Dear colleague,

The time step for your sapphire patterning run is set by how fast the etch rate changes with orientation as well as by the rate itself. The problem below shows this for a smooth rate function drawn through three table entries.

## Problem

A c-plane sapphire wafer is etched through a mask, and the pattern is followed in top view. The side walls are taken as vertical, so the front is a curve in the $xy$ plane. It is the zero line of $\phi(x,y,t)$, with $\phi<0$ in the liquid and $\phi>0$ in the crystal:

$$\phi_t+R(\theta)\,|\nabla\phi|=0,\qquad \mathbf n=\frac{\nabla\phi}{|\nabla\phi|}=(\cos\theta,\sin\theta).$$

The normal $\mathbf n$ points into the crystal, and $x$ lies along an $a$ axis. The model etch has these assumed rates:

| Angle $\theta$ | Rate (nm/s) |
|---|---|
| $0$ | $r_1=$ 0.4 |
| $\pi/12$ | $r_2=$ 0.95 |
| $\pi/6$ | $r_3=$ 1.2 |

The square grid has spacing $h=$ 20 nm, and the etch lasts 600 s. The scheme is Lax-Friedrichs in space with a forward Euler step in time.

1. Find the largest time step that keeps the scheme monotone when one dissipation coefficient serves both axes and must hold for any rotation of the crystal against the grid.
2. Find the largest step when each axis has its own coefficient and the crystal is aligned as stated.
3. Show what happens if both coefficients are set to the fastest rate, $r_3$.

## Solution

**The smooth rate function.** Corundum has point group $\bar 3m$. In the plane normal to the threefold axis, the threefold rotation and the inversion together give $R$ the period $\pi/3$. The twofold axis along $a$ makes $R$ even in $\theta$. The shortest cosine series with this symmetry that can pass through three entries is

$$R=A_0+A_1\cos6\theta+A_2\cos12\theta .$$

Inserting the three angles gives

$$A_0=\frac{r_1+2r_2+r_3}{4},\quad A_1=\frac{r_1-r_3}{2},\quad A_2=\frac{r_1-2r_2+r_3}{4},$$

so $A_0=$ 0.875 nm/s, $A_1=$ −0.400 nm/s and $A_2=$ −0.0750 nm/s.

**The velocity that matters.** Write the equation as $\phi_t+H(\mathbf p)=0$ with $\mathbf p=\nabla\phi$ and $H=|\mathbf p|R(\theta)$. In polar coordinates of $\mathbf p$, the gradient of $H$ is

$$\mathbf V=\nabla_{\mathbf p}H=R\,\mathbf n+R'\,\mathbf t,\qquad \mathbf t=(-\sin\theta,\cos\theta),$$

where $R'=dR/d\theta$, with $\theta$ in radians. Its length is $\sqrt{R^2+R'^2}$.

**The monotonicity condition.** Let C be a grid point and E, W, N, S its neighbours. The scheme is

$$\phi_C^{\rm new}=\phi_C-\Delta t\left[H(\bar p,\bar q)-\frac{a_x}{2h}(\phi_E-2\phi_C+\phi_W)-\frac{a_y}{2h}(\phi_N-2\phi_C+\phi_S)\right],$$

with $\bar p=(\phi_E-\phi_W)/2h$ and $\bar q=(\phi_N-\phi_S)/2h$. It is monotone if $\phi_C^{\rm new}$ does not decrease when any of the five old values is raised. The derivatives are

$$\frac{\partial\phi_C^{\rm new}}{\partial\phi_{E,W}}=\frac{\Delta t}{2h}(a_x\mp V_x),\qquad
\frac{\partial\phi_C^{\rm new}}{\partial\phi_C}=1-\frac{\Delta t\,(a_x+a_y)}{h},$$

with the upper sign for E. N and S follow with $a_y$ and $V_y$. All five are non-negative for every gradient if

$$a_x\ge\max|V_x|,\qquad a_y\ge\max|V_y|,\qquad \Delta t\,(a_x+a_y)\le h .$$

At $\mathbf p=0$ the function $H$ has no gradient. It is continuous there, and raising one neighbour value carries $(\bar p,\bar q)$ through that point at most once, so the conclusion stands.

No component of $\mathbf V$ exceeds its length. The choice $a_x=a_y=G$ with $G=\max\sqrt{R^2+R'^2}$ is therefore sufficient, and it holds for any rotation of the crystal.

**Finding the maximum.** Differentiation gives

$$\frac{d}{d\theta}(R^2+R'^2)=2R'(R+R'').$$

One factor is $R'=-6\sin6\theta\,(A_1+4A_2\cos6\theta)$. Since $|A_1|>4|A_2|$ here, it vanishes only where $\sin6\theta=0$. There the length of $\mathbf V$ is $r_1$ or $r_3$, and $r_3$ is the largest value of $R$.

For the other factor, set $u=\cos6\theta$, $B_1=(6^2-1)A_1$ and $B_2=(12^2-1)A_2$. Then $R+R''=0$ becomes

$$2B_2u^2+B_1u-(A_0+B_2)=0,\qquad u=\frac{-B_1\pm\sqrt{B_1^2+8B_2(A_0+B_2)}}{4B_2}.$$

The plus sign gives −1.08, which is no cosine. The minus sign gives $u=$ 0.426, hence $\theta_*=$ 10.8°. At this angle

- $R=$ 0.752 nm/s,
- $R'=$ 2.87 nm/s per radian,
- $\sqrt{R^2+R'^2}=$ 2.96 nm/s.

The last value exceeds $r_3$, so it is $G$.

The length of $\mathbf V$ peaks at $\theta_*$, between the first two table entries, while $R$ is still climbing towards $r_3$. Both are plotted against $\theta$ over half a period, with the rates fixed at $r_1=$ 0.4 nm/s, $r_2=$ 0.95 nm/s and $r_3=$ 1.2 nm/s. The curves meet at the two ends, where $R'=0$.

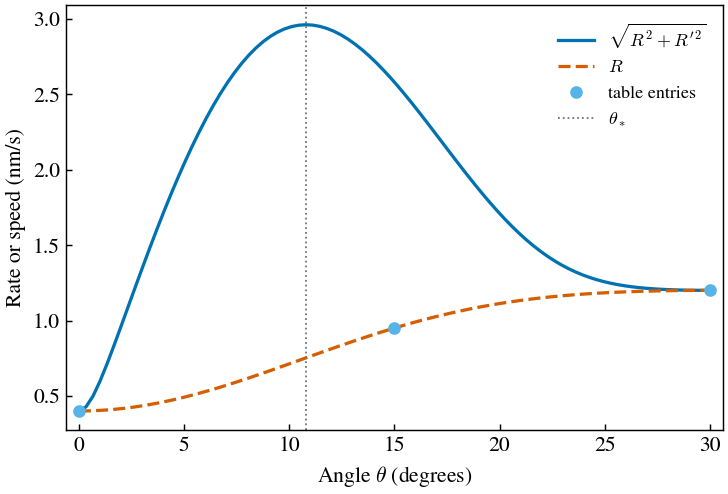

**Part 1.** With $a_x=a_y=G$,

$$\Delta t\le\frac{h}{2G}.$$

This is 20 nm divided by twice 2.96 nm/s, or **3.38 s**.

**Part 2.** The components obey

$$\frac{dV_x}{d\theta}=-(R+R'')\sin\theta,\qquad \frac{dV_y}{d\theta}=(R+R'')\cos\theta .$$

Their extrema lie where $R+R''=0$ or on a grid axis. On the axes the values are $|V_x|=r_1$ and $|V_y|=r_3$.

At $\theta_*$ the vector $\mathbf V$ points along $\beta=\theta_*+\arctan(R'/R)=$ 86.1°. By symmetry, all normals with $R+R''=0$ have $\mathbf V$ of length $G$ along $\pm\beta+k\pi/3$ with integer $k$. Because $\pi/3<\beta<\pi/2$, the direction $\beta-\pi/3$ lies nearest the $x$ axis and $\beta$ lies nearest the $y$ axis. Hence

$$a_x=G\cos(\beta-\pi/3),\qquad a_y=G\sin\beta,$$

or $a_x=$ 2.66 nm/s and $a_y=$ 2.96 nm/s. Both exceed $r_3$, so the values on the axes do not compete. The bound $h/(a_x+a_y)$ is **3.56 s**.

Rounding the number of steps up to a whole number gives:

| Coefficients | Largest step (s) | Steps for the etch |
|---|---|---|
| $a_x=a_y=G$ | 3.38 | 178 |
| separate $a_x$, $a_y$ | 3.56 | 169 |

**Part 3.** With $a_x=a_y=r_3$, the centre derivative alone would allow $\Delta t=h/(2r_3)=$ 8.33 s. Now take a front whose normal is at $\pi/3-\theta_*=$ 49.2°. There $V_x$ equals the $a_x$ of part 2, and the derivative with respect to the east neighbour is

$$\frac{\Delta t}{2h}(r_3-V_x)=\frac{r_3-V_x}{4r_3}=−0.304.$$

It is negative, so raising $\phi_E$ lowers the new value at C and the scheme is not monotone. A shorter step does not cure this, because the sign of $r_3-V_x$ does not depend on $\Delta t$. The dissipation coefficients must be raised first, and the time step then follows from their sum.

For your own table, compute $R'$ from the same smooth function that the solver evaluates, take $G$ from it, and use $\Delta t\le h/(2G)$. If you change the smoothing, compute $G$ again, since $R'$ changes with it.